# Spin-group invariants of collinear magnets and altermagnetic splitting

## 1. Premises and conventions

- One-electron Hamiltonian of a crystal, no spin-orbit coupling. All moments are along $\pm z$, so $\sigma_z$ is conserved. The channels $s=\pm1$ have Hamiltonians $H_s$, with $H_+\neq H_-$.
- $H_s$ is real in position space. Example: $H_s=p^2/2m+V(\mathbf r)+sB(\mathbf r)$ with real $V,B$. A real tight-binding matrix also qualifies.
- $\mathcal G$ is the group of space operations $g=\{R|\mathbf t\}$, $\mathbf r\to R\mathbf r+\mathbf t$, whose action $T_g$ on orbital functions obeys
$$T_gH_sT_g^{-1}=H_{\chi(g)s},\qquad \chi(g)=\pm1. \tag{1}$$
 $\chi=-1$ means that $g$ exchanges the spin sublattices. Applying (1) twice gives $\chi(gh)=\chi(g)\chi(h)$.
- The Bloch vector $\mathbf k$ refers to translations with $\chi=+1$.
- The chosen level is orbitally nondegenerate at $\Gamma$ ($\mathbf k=0$) in each spin channel. $E_s(\mathbf k)$ is its energy, with levels counted from below within each channel. A simple eigenvalue of the k.p Hamiltonian is analytic in $\mathbf k$, so $E_s$ has a power series at $\Gamma$.

Claim: the effective Hamiltonian is $E_0(\mathbf k)+f(\mathbf k)\sigma_z$. If some operation exchanges the sublattices, then either $f=0$, or the lowest polynomial allowed in $f$ has degree 2, 4 or 6 and vanishes on as many planes through $\Gamma$.

## 2. The invariants

**Spin rotations about $z$.** Write $H(\mathbf k)=E_0+f_x\sigma_x+f_y\sigma_y+f\sigma_z$. Rotating the spin alone leaves $\mathbf k$ fixed and turns $(f_x,f_y)$ by an arbitrary angle. Invariance requires $f_x=f_y=0$:
$$H(\mathbf k)=E_0(\mathbf k)+f(\mathbf k)\sigma_z,\quad E_0=\tfrac12(E_++E_-),\quad f=\tfrac12(E_+-E_-). \tag{2}$$
The spin splitting is $E_+-E_-=2f$.

**Complex conjugation within a channel.** This is time reversal followed by a spin rotation by $\pi$ about $x$. Since $H_s$ is real, it maps a Bloch state at $\mathbf k$ to one at $-\mathbf k$ with the same $s$ and energy. Hence
$$f(-\mathbf k)=f(\mathbf k). \tag{3}$$

**Space operations.** $T_g$ maps a Bloch state of $H_s$ at $\mathbf k$ to one of $H_{\chi s}$ at $R\mathbf k$ with equal energy. Thus $E_{\chi s}(R\mathbf k)=E_s(\mathbf k)$, and
$$E_0(R\mathbf k)=E_0(\mathbf k),\qquad f(R\mathbf k)=\chi(g)f(\mathbf k). \tag{4}$$
In spin-group language, an exchanging $g$ is combined with a spin rotation by $\pi$ about $x$, which sends $\sigma_z\to-\sigma_z$. The product $f\sigma_z$ is then invariant.

**When $f$ vanishes.**

- Exchanging translation: $R=1$, $\chi=-1$, so $f=-f=0$.
- Exchanging inversion: $f(-\mathbf k)=-f(\mathbf k)$, and (3) gives $f=0$.

**When no operation exchanges.** Then $\chi=1$ throughout, and (4) allows a constant $f$.

**Remaining case.** Some operation exchanges, but no translation or inversion does. Two operations with the same $R$ differ by a translation, so $\chi$ depends on $R$ alone. It is a sign representation of the point group, and the elements with $\chi=+1$ form a subgroup of index 2. By (3) we may adjoin inversion with $\chi(-1)=+1$. This gives a Laue group $L$ with
$$f(R\mathbf k)=\chi(R)f(\mathbf k)\ \text{for } R\in L,\qquad \chi(-1)=+1,\quad \chi\not\equiv1. \tag{5}$$
The action of $R$ preserves polynomial degree, so (5) holds for each homogeneous part of $f$.

## 3. Exchanging mirrors fix the polynomial

Let $m_1,\dots,m_N$ be the mirrors of $L$ with $\chi=-1$, and $\mathbf n_i$ their unit normals.

**Lower bound.** On the plane $\mathbf n_i\cdot\mathbf k=0$ we have $m_i\mathbf k=\mathbf k$, so $f=-f=0$. A polynomial that vanishes on this plane is divisible by $\mathbf n_i\cdot\mathbf k$. Different planes give coprime factors, so each homogeneous part of $f$ is divisible by
$$P(\mathbf k)=\prod_{i=1}^N \mathbf n_i\cdot\mathbf k . \tag{6}$$

**Transformation of $P$.** Take any mirror $m\in L$. Since $\chi(mm_im)=\chi(m_i)$, $m$ permutes the exchanging mirrors.

- If $m\mathbf n_i=\eta\,\mathbf n_j$ with $j\ne i$ and $\eta=\pm1$, then $m\mathbf n_j=\eta\,\mathbf n_i$. The two factors together gain $\eta^2=1$.
- If $\mathbf n_i$ lies in the plane of $m$, its factor is unchanged.
- If $m=m_i$, its factor changes sign.

So $P(m\mathbf k)=\chi(m)P(\mathbf k)$. **If mirrors generate $L$, then $P$ satisfies (5) and is the lowest allowed polynomial, unique up to a factor.** Its degree is $N$.

## 4. All Laue groups

Conjugate mirrors have equal $\chi$. Let $z$ be the main axis and $h$ the mirror normal to it.

**Groups generated by mirrors**

- $mmm$: inversion is the product of the three mirrors, so their signs multiply to $+1$. Two are exchanging: $N=2$.
- $4/mmm$: two classes $v,d$ of two vertical mirrors each, alternating every 45°. Perpendicular vertical mirrors belong to one class, so $\chi(-1)=\chi(h)\chi(v)^2$ gives $\chi(h)=+1$. Exchanging $v$ or $d$ gives $N=2$; both give $N=4$.
- $6/mmm$: two classes of three vertical mirrors each, alternating every 30°. Perpendicular vertical mirrors belong to different classes, so $\chi(h)\chi(v)\chi(d)=+1$. Exchanging $h$ and one vertical class gives $N=1+3=4$; exchanging $v$ and $d$ gives $N=6$.
- $m\bar3m$: the three coordinate mirrors are conjugate and multiply to inversion, so $\chi^3=1$ and they preserve. The six diagonal mirrors must exchange: $N=6$.

**Other groups**

- $2/m$: inversion is the product of the twofold rotation and the mirror, and $\chi\not\equiv1$, so both exchange. $f$ is odd in $k_z$ and even overall. Lowest term: $k_z(\alpha k_x+\beta k_y)$, two planes.
- $4/m$: the fourfold rotation exchanges and its square preserves. Lowest term: $\alpha(k_x^2-k_y^2)+2\beta k_xk_y\propto k_\parallel^2\cos(2\varphi-\varphi_0)$, two planes.
- $\bar3m$: the threefold rotation has $\chi^3=1$, so it preserves. The three vertical mirrors exchange, and $f=P_3Q$ with $P_3$ their cubic product. $P_3$ is odd under inversion, so $Q$ is odd and is invariant under the mirrors. Lowest $Q$: $k_z$. Total: four planes.
- $6/m$: the sixfold rotation exchanges, its square preserves and its cube exchanges. Inversion times the cube is $h$, so $h$ exchanges and $f$ is odd in $k_z$. With $w=k_x+ik_y$, the in-plane factor has odd degree and is threefold invariant. Degree one fails, and degree three leaves $w^3$ and $\bar w^3$. Lowest term: $k_z\,\mathrm{Re}(\gamma w^3)$, four planes.
- $\bar1$, $\bar3$: generators are inversion and, for $\bar3$, a threefold rotation. All have $\chi=+1$, so (5) has no case here.
- $m\bar3$: the three twofold axes are conjugate, and the product of two is the third, so $\chi^2=\chi=1$. Threefold rotations and inversion also have $\chi=+1$. No case.

**Result**

| Laue group | exchanging mirrors | lowest term | wave |
|---|---|---|---|
| $2/m$ | $h$ | degree 2 | d |
| $mmm$ | two of three | degree 2 | d |
| $4/m$ | none | degree 2 | d |
| $4/mmm$ | $v$ or $d$ | degree 2 | d |
| $4/mmm$ | $v$ and $d$ | degree 4 | g |
| $\bar3m$ | three vertical | degree 4 | g |
| $6/m$ | $h$ | degree 4 | g |
| $6/mmm$ | $h$ and one vertical class | degree 4 | g |
| $6/mmm$ | $v$ and $d$ | degree 6 | i |
| $m\bar3m$ | six diagonal | degree 6 | i |

The number of nodal planes of the lowest term equals its degree.

**Why "d, g, i".** The Laplacian commutes with rotations and mirrors. Applied to the lowest polynomial, it gives a polynomial of degree lower by two that still obeys (5). None exists, so the result is zero. The lowest polynomial is therefore a solid harmonic with $l=2$, 4 or 6.

Symmetry fixes the form of the lowest term; its coefficient depends on the Hamiltonian.

## 5. Setting: a model of CrSb

**Assumed structure and order.** Hexagonal cell with in-plane lattice vectors $a(1,0)$ and $a(-\tfrac12,\tfrac{\sqrt3}2)$ and height $c$. Define
$$\mathbf d_1=\tfrac{a}{\sqrt3}(0,1),\quad \mathbf d_{2,3}=\tfrac{a}{\sqrt3}\left(\mp\tfrac{\sqrt3}2,-\tfrac12\right),\quad \sum_i\mathbf d_i=0 .$$
The $\mathbf d_i$ differ by lattice vectors, and $3\mathbf d_i$ is a lattice vector.

| site | in-plane position | height |
|---|---|---|
| A: Cr, moment up | $0$ | $0$ |
| B: Cr, moment down | $0$ | $c/2$ |
| S1: Sb | $\mathbf d_1$ | $c/4$ |
| S2: Sb | $-\mathbf d_1$ | $3c/4$ |

**Signs.** Let $m_x,m_y,m_z$ reverse the named coordinate.

- $\{m_z|c/2\}$: A$\leftrightarrow$B, S1 and S2 stay. $\chi=-1$.
- $\{m_y|c/2\}$: A$\leftrightarrow$B, S1$\leftrightarrow$S2. $\chi=-1$.
- $\{m_x|0\}$ and the threefold rotation about $z$: every site type stays. $\chi=+1$.
- Inversion, $m_xm_ym_z$: $\chi=+1$.
- No translation exchanges. It would have to shift by $c/2$ plus an in-plane lattice vector and carry S1 to S2, but $2\mathbf d_1$ is not a lattice vector.

These operations generate $6/mmm$. The exchanging mirrors are $m_z$ and the three images of $m_y$ under the threefold rotation. By (6),
$$f\simeq C\,\kappa,\qquad \kappa=k_zk_y(3k_x^2-k_y^2). \tag{7}$$
This is a g wave with nodal planes $k_z=0$, $k_y=0$ and $k_y=\pm\sqrt3k_x$.

## 6. The coefficient $C$ from a four-orbital model

**Assumed Hamiltonian.** One s-like orbital per site. Site energies are $-sJ$ on A, $+sJ$ on B and $\varepsilon$ on S1 and S2. Hopping is $t$ between nearest Cr and Sb, and $u$ between Sb sites displaced by $\pm\mathbf d_i$ in plane and $\pm c/2$ in height. Other hoppings are zero. Hoppings depend on site type and distance alone, so (1) holds with the signs above.

Use phases $e^{i\mathbf k\cdot(\mathbf r_j-\mathbf r_i)}$ in the element $H_{ij}$, $q=k_zc$ and $g=\sum_ie^{i\mathbf k\cdot\mathbf d_i}$:
$$H_{A1}=tg\,e^{iq/4},\quad H_{A2}=tg^*e^{-iq/4},\quad H_{B1}=tg\,e^{-iq/4},\quad H_{B2}=tg^*e^{iq/4},\quad H_{12}=2ug\cos\tfrac q2 .$$

**Secular polynomial.** Let $D_s(E)=\det(E-H_s)$. It is linear in each of the diagonal entries $E+sJ$ (A) and $E-sJ$ (B), so its part odd in $s$ is $sJ(M_A-M_B)$. Here $M_A$ is the determinant with row and column A removed and the B entry set to $E$; $M_B$ is the converse.

The moduli of the hoppings of A and B agree, so the two determinants differ in their triangle terms alone:
$$M_A-M_B=2\,\mathrm{Re}(H_{A1}H_{12}H_{2A})-2\,\mathrm{Re}(H_{B1}H_{12}H_{2B}).$$
The triangles are $t^2ug^3(1+e^{iq})$ for A and $t^2ug^3(1+e^{-iq})$ for B. With $\mathrm{Re}(2i\sin q\,g^3)=-2\sin q\,\mathrm{Im}\,g^3$,
$$D_s(E)=D_0(E)+s\delta,\qquad \delta=-4Jt^2u\,\sin q\;\mathrm{Im}\,g^3, \tag{8}$$
where $D_0$ is the part even in $s$. Since $\delta$ does not depend on $E$, $D_+$ and $D_-$ share no root when $\delta\neq0$, and all four levels are split. When $\delta=0$ the two spectra coincide.

**Evaluation of $\mathrm{Im}\,g^3$.** The cube contains exponents $3\mathbf d_i$, $2\mathbf d_i+\mathbf d_j$ and $\mathbf d_1+\mathbf d_2+\mathbf d_3=0$. With $l$ the third index, $2\mathbf d_i+\mathbf d_j=\mathbf d_i-\mathbf d_l$. These occur in opposite pairs and sum to a real number. What remains is
$$\mathrm{Im}\,g^3=\sum_i\sin(3\mathbf k\cdot\mathbf d_i)=2\sin Y(\cos Y-\cos X),\quad X=\tfrac32ak_x,\quad Y=\tfrac{\sqrt3}2ak_y. \tag{9}$$
For small $\mathbf k$, $2\sin Y(\cos Y-\cos X)\simeq Y(X^2-Y^2)=\tfrac{3\sqrt3}8a^3k_y(3k_x^2-k_y^2)$, so
$$\delta\simeq-\tfrac{3\sqrt3}2Jt^2u\,a^3c\,\kappa . \tag{10}$$

**From $\delta$ to $f$.** Put $E=E_0+sf$ into $D_0(E)+s\delta=0$. To first order in $\delta$, $f=-\delta/D_0'(E_0)$.

At $\Gamma$, $g=3$ and $q=0$. The combination S1$-$S2 decouples from Cr and has energy $E_a=\varepsilon-6u$. The other three orbitals give the cubic factor:
$$D_0(E)=(E-E_a)\left[(E-\varepsilon-6u)(E^2-J^2)-36t^2E\right].$$
Hence $D_0'(E_a)=-12u(E_a^2-J^2)-36t^2E_a$. For this band, if $D_0'(E_a)\neq0$,
$$C=-\frac{\sqrt3}{8}\,\frac{Jt^2u\,a^3c}{u(E_a^2-J^2)+3t^2E_a}. \tag{11}$$

## 7. Numerical illustration

Assumed parameters of the CrSb model: $a=$ 0.4 nm, $c=$ 0.55 nm, $J=$ 1 eV, $t=$ 0.3 eV, $u=$ 0.1 eV, $\varepsilon=$ 2 eV.

**Near $\Gamma$.** $E_a=$ 1.40 eV is the third level from below and is nondegenerate in each channel. Equation (11) gives $C=$ −1.45 × 10⁻⁴ eV nm$^4$.

Take $k_z=k_\parallel=$ 0.2 nm$^{-1}$ with the in-plane part at 30° to $x$, so $\kappa=k_zk_\parallel^3$. Then:

- (7) and (11): $2f=$ −0.463 µeV.
- Diagonalising the two $4\times4$ matrices: $2f=$ −0.460 µeV.

**Away from $\Gamma$.** Choose
$$\mathbf k^*=\left(\frac{2\pi}{3a},\ \frac{2\pi}{3\sqrt3\,a},\ \frac{\pi}{2c}\right),$$
so $X=\pi$, $Y=\pi/3$, $\sin q=1$ and $\mathrm{Im}\,g^3=3\sqrt3/2$. Diagonalisation gives for the third level:

| point | $E_+$ (eV) | $E_-$ (eV) | $E_+-E_-$ (meV) |
|---|---|---|---|
| $\mathbf k^*$ | 1.8365 | 1.9022 | −65.7 |
| $m_z\mathbf k^*$ | 1.9022 | 1.8365 | 65.7 |

The exchanging mirror $m_z$ swaps the two spin energies, as (4) requires. On $k_z=0$, between the two points, (8) gives $\delta=0$ and zero splitting.

$E_+$ lies below $E_-$ for $0<k_z<\pi/c$ and above it for $-\pi/c<k_z<0$. The plot shows this for the third level along the line through $m_z\mathbf k^*$ and $\mathbf k^*$, with $k_x$ and $k_y$ fixed at their values in $\mathbf k^*$ and the model parameters as above. The two curves cross on the nodal plane $k_z=0$ and meet again at $k_z=\pm\pi/c$, where $\sin q=0$.

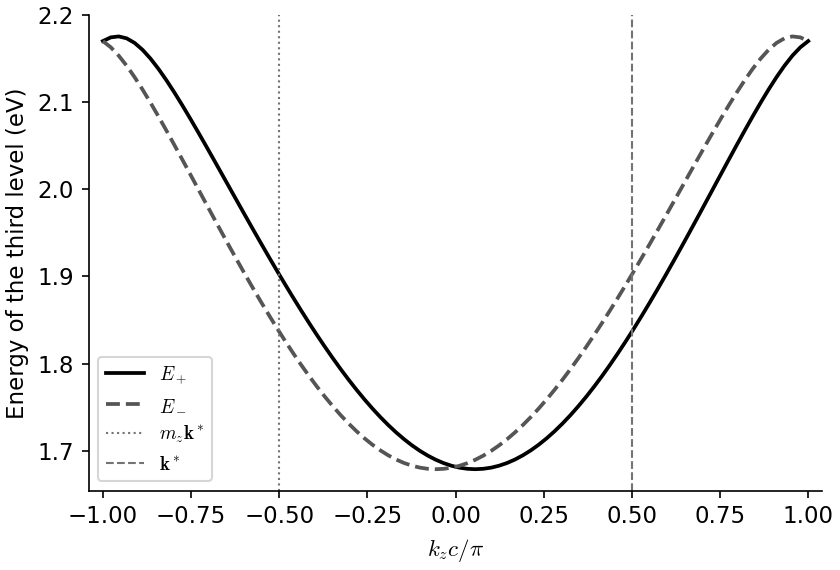

